# When does a lithium pinch contract by radiating?

**Premises.** A cylindrical pinch of radius $a$ carries a steady axial current $I$. Its current density and its temperature $T$ (equal for electrons and ions) are uniform. Ions have charge $Z$, density $n_i$ and number per length $N$; $n_e=Zn_i$. The pressure vanishes at $r=a$, radiation escapes freely with power $n_en_i\Lambda(T)$ per volume, and no other heat crosses the surface. SI units are used.

## 1. What can dimensions tell you?

**Predict:** which current can be built from $kT,\mu_0,\eta,\Lambda$, where $\eta$ is the resistivity?

Matching mass, length, time and current gives one solution:

$$I_c=C\,\frac{kT}{\mu_0}\sqrt{\frac{\eta}{\Lambda}},\qquad C \text{ dimensionless}.$$

The four quantities also form a length, so dimensions alone cannot exclude a dependence on $a$. The power balance must decide.

## 2. Balance the powers

Force balance, $dp/dr=-\mu_0j^2r/2$, gives $p=\mu_0j^2(a^2-r^2)/4$. Integrating over the cross-section yields the Bennett relation

$$(1+Z)NkT=\frac{\mu_0I^2}{8\pi}.$$

At uniform $T$ the density is parabolic too, so $G=\langle n_i^2\rangle/\langle n_i\rangle^2=4/3$. The powers per length are

$$P_\Omega=\frac{\eta I^2}{\pi a^2},\qquad P_r=\frac{GZ\Lambda N^2}{\pi a^2}.$$

**Predict:** what happens to $a$ when they are equated?

It cancels. Inserting $N$ from the Bennett relation gives

$$\boxed{I_c=\frac{8\pi(1+Z)kT}{\mu_0}\sqrt{\frac{\eta}{GZ\Lambda}}},\qquad \frac{P_r}{P_\Omega}=x^2,\quad x=\frac{I}{I_c}.$$

Replacing the density by its mean in the radiation term sets $G=1$ and raises $I_c$ by $2/\sqrt3$.

## 3. Small and large current

Hold $I$ and $N$ fixed. The Bennett relation then fixes $T$, so net heating can only do expansion work:

$$\frac{\mu_0I^2}{4\pi}\frac{\dot a}{a}=P_\Omega(1-x^2)\quad\Rightarrow\quad a\dot a=\frac{4\eta}{\mu_0}(1-x^2).$$

- $x\ll1$: expansion at $a\dot a=4\eta/\mu_0$, with relative correction $-x^2$.
- $x\gg1$: contraction at $a\dot a=-4\eta x^2/\mu_0$, with relative correction $-1/x^2$.
- Crossover: $x=1$.

For $x>1$, integration from $a_i$ to zero gives the contraction time

$$t_c=\frac{\mu_0a_i^2}{8\eta(x^2-1)}.$$

**Predict:** does force balance survive down to zero radius?

Since $a\dot a$ is constant, $\ddot a=-\dot a^2/a$. Compare this with the pressure acceleration scale $c^2/a$, where $c^2=(1+Z)kT/m_i$. The ratio is $(\dot a/c)^2=(a_*/a)^2$, with

$$a_*=\frac{4\eta(x^2-1)}{\mu_0c}.$$

The quasi-static law therefore requires $a\gg a_*$, and $t_c$ is its extrapolation to zero radius.

## 4. Put in lithium's resonance line

Take all ions as Li²⁺, an assumed charge $Z=$ 2. The nonrelativistic 1s–2p energy for a fixed nucleus of charge 3 is $E=27E_h/8$, or 91.8 eV, where $E_h$ is the Hartree energy.

**Losses.** Let every excitation from 1s emit one photon. With a constant collision strength $\Omega$ and statistical weight $g=2$, the cross-section at electron energy $\varepsilon$ is $\pi a_0^2(E_h/2\varepsilon)\Omega/g$, where $a_0$ is the Bohr radius. Its Maxwellian average above threshold gives

$$\Lambda=2\sqrt\pi\,E\,\alpha c_0a_0^2\sqrt{\frac{E_h}{2kT}}\,\frac{\Omega}{g}\,e^{-u},\qquad u=\frac{E}{kT},$$

with $\alpha$ the fine-structure constant and $c_0$ the speed of light.

**Resistivity.** For slowly drifting Maxwellian electrons scattered by ions, with constant Coulomb logarithm $\ell$, Coulomb friction gives

$$\eta=\frac{4\pi Ze^2\ell}{3(4\pi\varepsilon_0)^2kT}\left\langle\frac1v\right\rangle
=\frac{4\sqrt{2\pi}}{3}\frac{Ze^2\sqrt{m_e}\,\ell}{(4\pi\varepsilon_0)^2(kT)^{3/2}}.$$

**Predict:** will heating the pinch raise or lower $I_c$?

At fixed $E$, the two laws combine to

$$I_c\propto(1+Z)\sqrt{\frac{\ell}{\Omega}}\sqrt{kT}\,e^{E/2kT},\qquad
\frac{d\ln I_c}{d\ln T}=\frac{1-u}{2}.$$

So $I_c$ falls with $T$ until $kT=E$, then rises. With $I_m$ the minimum, $I_c/I_m=u^{-1/2}e^{(u-1)/2}$.

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $kT/E$ | $\ln(I_c/I_m)=u/2-\tfrac12\ln u-\tfrac12$ | $I_c/I_m=(eu)^{-1/2}(1+u/2+\dots)$ | $kT=E$ |
| $Z$, at fixed $\Lambda$ | factor $1+Z$ | factor $Z(1+1/Z)$ | $Z=1$ |
| $\ell$ | $\ell^{1/2}$ | $\ell^{1/2}$ | none |
| $\Omega$ | $\Omega^{-1/2}$ | $\Omega^{-1/2}$ | none |

In the table's $(eu)^{-1/2}$, $e$ is the base of natural logarithms.

## 5. Numbers at 15 eV

Assume $\ell=$ 5 and $\Omega=$ 0.2. These results belong to the model:

| Quantity | Value |
|---|---|
| $\eta$ | 1.78 × 10⁻⁵ Ω m |
| $\Lambda$ | 6.67 × 10⁻³⁵ W m³ |
| $I_c$, parabolic density | 4.55 × 10⁴ A |
| $I_c$, with $G=1$ | 5.26 × 10⁴ A |
| $d\ln I_c/d\ln T$ | −2.56 |
| $I_m$, at $kT=E$ | 8700 A |

**Predict:** which side of the temperature crossover is this? Here $u=$ 6.12, so it is the cold side: a hotter pinch needs less current to contract.

The critical current falls steeply on the cold side, passes its minimum at $kT=E$ and then rises gently. The curve gives $I_c$ for the parabolic density against $kT$, with $Z=$ 2, $\ell=$ 5 and $\Omega=$ 0.2 held fixed. A pinch with a current above the curve contracts, and one below it expands.

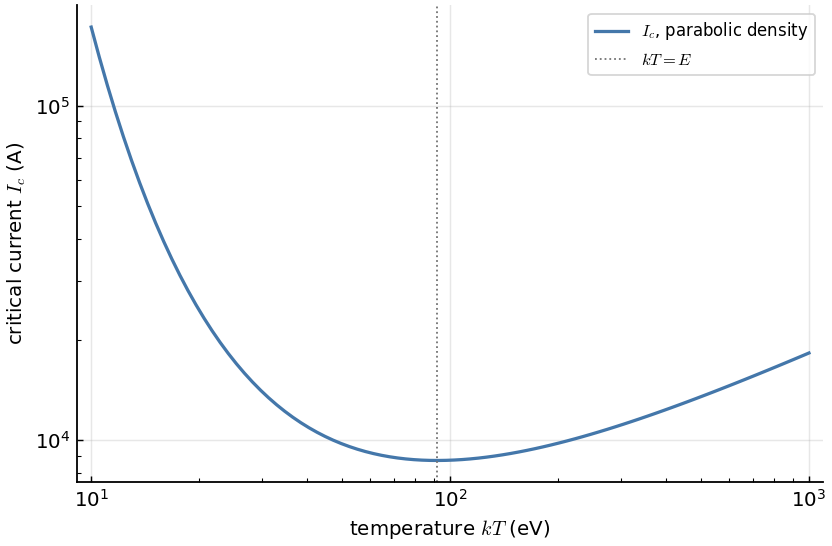

For $x=$ 1.02, initial radius 1 mm and ion mass 7 amu, $t_c$ is 2.19 × 10⁻⁷ s and $a_*$ is 0.0917 mm. The start satisfies $a_i>a_*$; the last stage, near and below $a_*$, needs radial inertia.